# Cumulative exposure of a narrowing hole: a one-site model

## Premises

A round hole of fixed depth $L$ and initial diameter $d_0$ gains a thickness $g$ on its wall in each deposition cycle, so after $m$ cycles its diameter is $d_m=d_0-2gm$. I give each cycle the precursor dose $\int p\,dt$ that just saturates the wall, where $p$ is the precursor pressure at the mouth. I want the sum $E_M$ of these doses over $M$ cycles, with $d_M>0$.

My premises are these.

1. The gas has temperature $T$ and consists of point molecules of mass $\mu$. They scatter diffusely from the wall and do not collide with each other.
2. Transport follows the Knudsen continuum law for a long tube, with diffusion coefficient $D=d\bar v/3$ at the local diameter $d$ and mean speed $\bar v=\sqrt{8k_BT/\pi\mu}$. The flow is quasi-steady, the entrance has no resistance, and the floor takes up nothing.
3. The wall binds $S$ molecules per unit area per cycle. A place with coverage $\theta<1$ is a perfect sink, and a place with $\theta=1$ takes up nothing. The co-reactant step resets $\theta$ to zero.
4. The wall advances in proportion to its coverage, $d=d_m-2g\theta$. I call this the moving wall.

The gas density at the mouth is $c_0=p/k_BT$, and the impingement flux there is $J=c_0\bar v/4=p/\sqrt{2\pi\mu k_BT}$. By Fick's law, a tube of length $\ell$ ending on a perfect sink carries $(\pi d^2/4)Dc_0/\ell=\pi d^3J/3\ell$ molecules per unit time. Resistances in series add, so segments of lengths $\ell_i$ and diameters $a_i$ carry

$$Q=\frac{\pi J}{3\sum_i \ell_i/a_i^3}. \tag{1}$$

I abbreviate

$$K=S\sqrt{2\pi\mu k_BT},\qquad A=\tfrac32KL^2,$$

so that $J=pS/K$.

## One site

My smallest model has one coverage $\theta$ and one diameter for the whole hole. The entire uptake of the wall sits at a single site at mid-depth, fed through a tube of length $L/2$. Raising the coverage by $d\theta$ takes $\pi dLS\,d\theta$ molecules, so the balance with (1) reads

$$\pi d\,LS\,\dot\theta=\frac{2\pi d^3J}{3L},\qquad\text{or}\qquad \dot\theta=\frac{p\,d^2}{A}.$$

The moving wall has $\dot d=-2g\dot\theta=-2gp\,d^2/A$. The reciprocal diameter therefore grows at the rate $2gp/A$, whatever its present value. The reset of $\theta$ leaves the diameter unchanged, so after a cumulative exposure $E$

$$\frac1d=\frac1{d_0}+\frac{2gE}{A}. \tag{2}$$

The cycle that takes $d_m$ to $d_{m+1}$ needs the dose

$$e_m=\frac{A}{2g}\left(\frac1{d_{m+1}}-\frac1{d_m}\right)=\frac{A}{d_md_{m+1}}. \tag{3}$$

The sum from $m=0$ to $M-1$ telescopes:

$$\boxed{E_M=\frac{A}{2g}\left(\frac1{d_M}-\frac1{d_0}\right)=\frac32\,\frac{KL^2M}{d_0\,(d_0-2gM)}} \tag{4}$$

I read three consequences from (2) and (4).

- The total exceeds $MA/d_0^2$, the total for a hole that keeps its width, by the factor $d_0/d_M$.
- Halving a diameter $d$ costs $A/2gd$, so each halving costs twice the previous one. No finite exposure closes the hole.
- Half of $E_M$ has been spent when $1/d$ is midway between its end values, that is, at the diameter $d_h=2d_0d_M/(d_0+d_M)$.

## More sites and the continuum front

To compare (4) with a hole that fills from the top down, I cut the depth into $n$ equal cells, each with a site at its centre. No molecule passes the shallowest unsaturated site, so the cells saturate in order. While cell $j$ fills, the gas crosses $j-1$ saturated cells of diameter $d_{m+1}$ and half a cell of diameter $d=d_m-2g\theta$. By (1), that cell needs the dose

$$\frac{3KL^2}{n^2}\int_0^1\left[\frac{(j-1)\,d}{d_{m+1}^3}+\frac1{2d^2}\right]d\theta .$$

Over the interval, $d$ averages to $d_{m+1}+g$ and $1/d^2$ averages to $1/(d_md_{m+1})$. With $\sum_{j=1}^n(j-1)=n(n-1)/2$, the dose for the cycle is

$$e_m^{(n)}=\frac1n\,\frac{A}{d_md_{m+1}}+\left(1-\frac1n\right)\frac{A\,(d_{m+1}+g)}{d_{m+1}^3}. \tag{5}$$

Setting $n=1$ returns (3). For $n\to\infty$ the cells merge into a sharp saturation front at depth $z$. An advance $dz$ binds $\pi(d_{m+1}+g)S\,dz$ molecules, supplied at the rate $\pi d_{m+1}^3J/3z$. Integration from $0$ to $L$ gives $e_m^\infty=A(d_{m+1}+g)/d_{m+1}^3$, the limit of (5).

I also consider a frozen wall, which replaces premise 4: the diameter stays at $d_m$ throughout the dose, and $g$ is added afterwards. Cell $j$ then needs $3KL^2(j-\tfrac12)/(n^2d_m^2)$. Since $\sum_{j=1}^n(j-\tfrac12)=n^2/2$,

$$e_m^{\rm fr}=\frac32K\left(\frac{L}{d_m}\right)^2=\frac{A}{d_m^2} \tag{6}$$

for every $n$. With a frozen wall, one site at mid-depth thus gives the same dose as the continuum front.

To sum these doses I write $N=d_0/2g$, so that $d_m=2g(N-m)$. I use the polygamma functions $\psi_1(x)=\sum_{k\ge0}(x+k)^{-2}$ and $\psi_2(x)=-2\sum_{k\ge0}(x+k)^{-3}$. The totals are

$$E_M^{\rm fr}=\frac{A}{4g^2}\left[\psi_1(N-M+1)-\psi_1(N+1)\right], \tag{7}$$

$$E_M^\infty=\frac{A}{4g^2}\left[\psi_1(N-M)-\psi_1(N)-\frac{\psi_2(N-M)-\psi_2(N)}{4}\right]. \tag{8}$$

By (5), the moving-wall total for $n$ sites is the weighted mean $E_M/n+(1-1/n)E_M^\infty$.

## The general statement

With $x=g/d_{m+1}$, the ratios of the doses in one cycle are

$$\frac{e_m^{\rm fr}}{e_m}=\frac1{1+2x},\qquad \frac{e_m^\infty}{e_m}=(1+x)(1+2x).$$

In each of the $M$ cycles, $0<x\le\varepsilon$ with $\varepsilon=g/d_M$. All doses are positive, so the bounds carry over to the sums:

$$\frac1{1+2\varepsilon}\le\frac{E_M^{\rm fr}}{E_M}<1<\frac{E_M^\infty}{E_M}\le(1+\varepsilon)(1+2\varepsilon). \tag{9}$$

Equation (4) is therefore an identity for one site with a moving wall. For any number of sites, the continuum included, and for either wall rule, (9) bounds its relative error. When $g\ll d_M$, that error is at most of order $g/d_M$.

To examine closure I let $d_M\to0$ at fixed $M$ and $g$, which means $N\to M$. The one-site total diverges as $A/(2gd_M)$. Every moving-wall total is at least as large and diverges too. For $n>1$ the last dose in (5) contains the steeper term $(1-1/n)Ag/d_M^3$.

The frozen-wall total instead tends to the finite value $(A/4g^2)[\pi^2/6-\psi_1(M+1)]$, because its last dose still enters a hole of diameter $2g$. The divergence at closure thus comes from the wall narrowing during the dose that closes it.

## Numbers for HfO₂

I take an HfO₂ process with $g$ = 0.09 nm per cycle, in a hole with $d_0$ = 40 nm and $L$ = 2000 nm. The precursor is HfCl₄, of mass 320.3 amu, at 550 K and 10 Pa. For the capacity I use an assumed model value of $S$ = 2.5 nm⁻², so the doses and times below are the model's. The ratios do not depend on $S$.

These inputs give $K$ = 3.98 × 10⁻⁴ Pa s and a first dose $e_0$ = 1.50 Pa s. The table follows from (3), (4), (7) and (8).

| $M$ | $d_M$ (nm) | last dose $e_{M-1}$ (Pa s) | $E_M$ (Pa s) | $E_M^{\rm fr}/E_M$ | $E_M^\infty/E_M$ |
|---|---|---|---|---|---|
| 50 | 31 | 2.47 | 96.4 | 0.995 | 1.008 |
| 150 | 13 | 13.9 | 689 | 0.991 | 1.014 |
| 200 | 4 | 143 | 2990 | 0.976 | 1.038 |
| 220 | 0.400 | 1.03 × 10⁴ | 3.29 × 10⁴ | 0.806 | 1.436 |

After 200 cycles the one-site total is 10 times that of a hole that keeps its width, and the dosing time adds up to 299 s. Half of that time is spent below $d_h$ = 7.27 nm, in the last 18.2 cycles. Here $\varepsilon$ = 0.0225, so (9) confines both ratios to the interval from 0.957 to 1.069, and the tabulated values lie inside it. After 220 cycles $\varepsilon$ has grown to 0.225, and the interval runs from 0.690 to 1.776.

The bounds (9) hold at every stage of the filling, and I plot them with the two ratios from (7) and (8) against the final diameter $d_M$, for $g$ = 0.09 nm and $d_0$ = 40 nm, treating $M$ as continuous. The continuum front lies above the one-site total and the frozen wall below it, both within 3.8% of it down to $d_M$ = 4.0 nm. They depart strongly from it only when $d_M$ has shrunk to a few times $g$, and even there they stay inside the bounds.

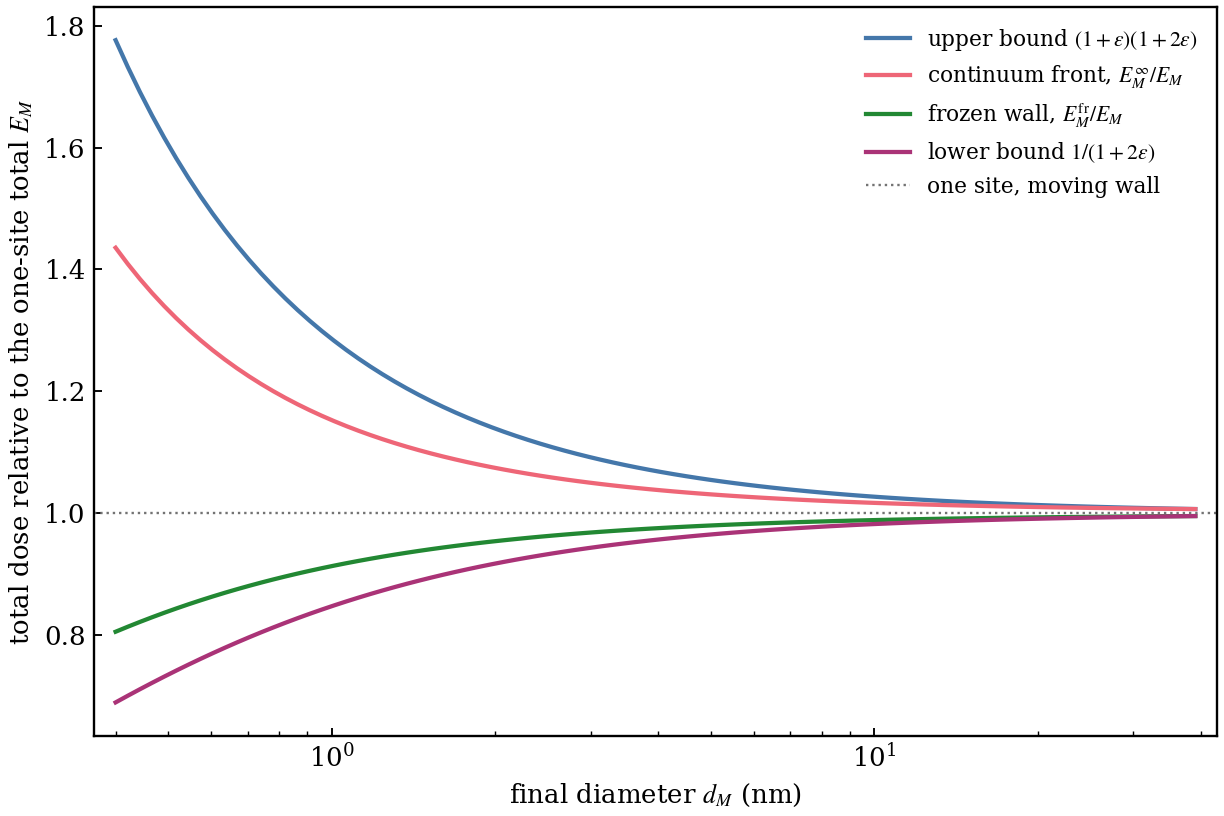

Closure corresponds to $N$ = 222.22, so the one-site model completes 222 cycles. In the next cycle, by (2), the coverage approaches 0.22 and the diameter approaches zero as the exposure grows without bound.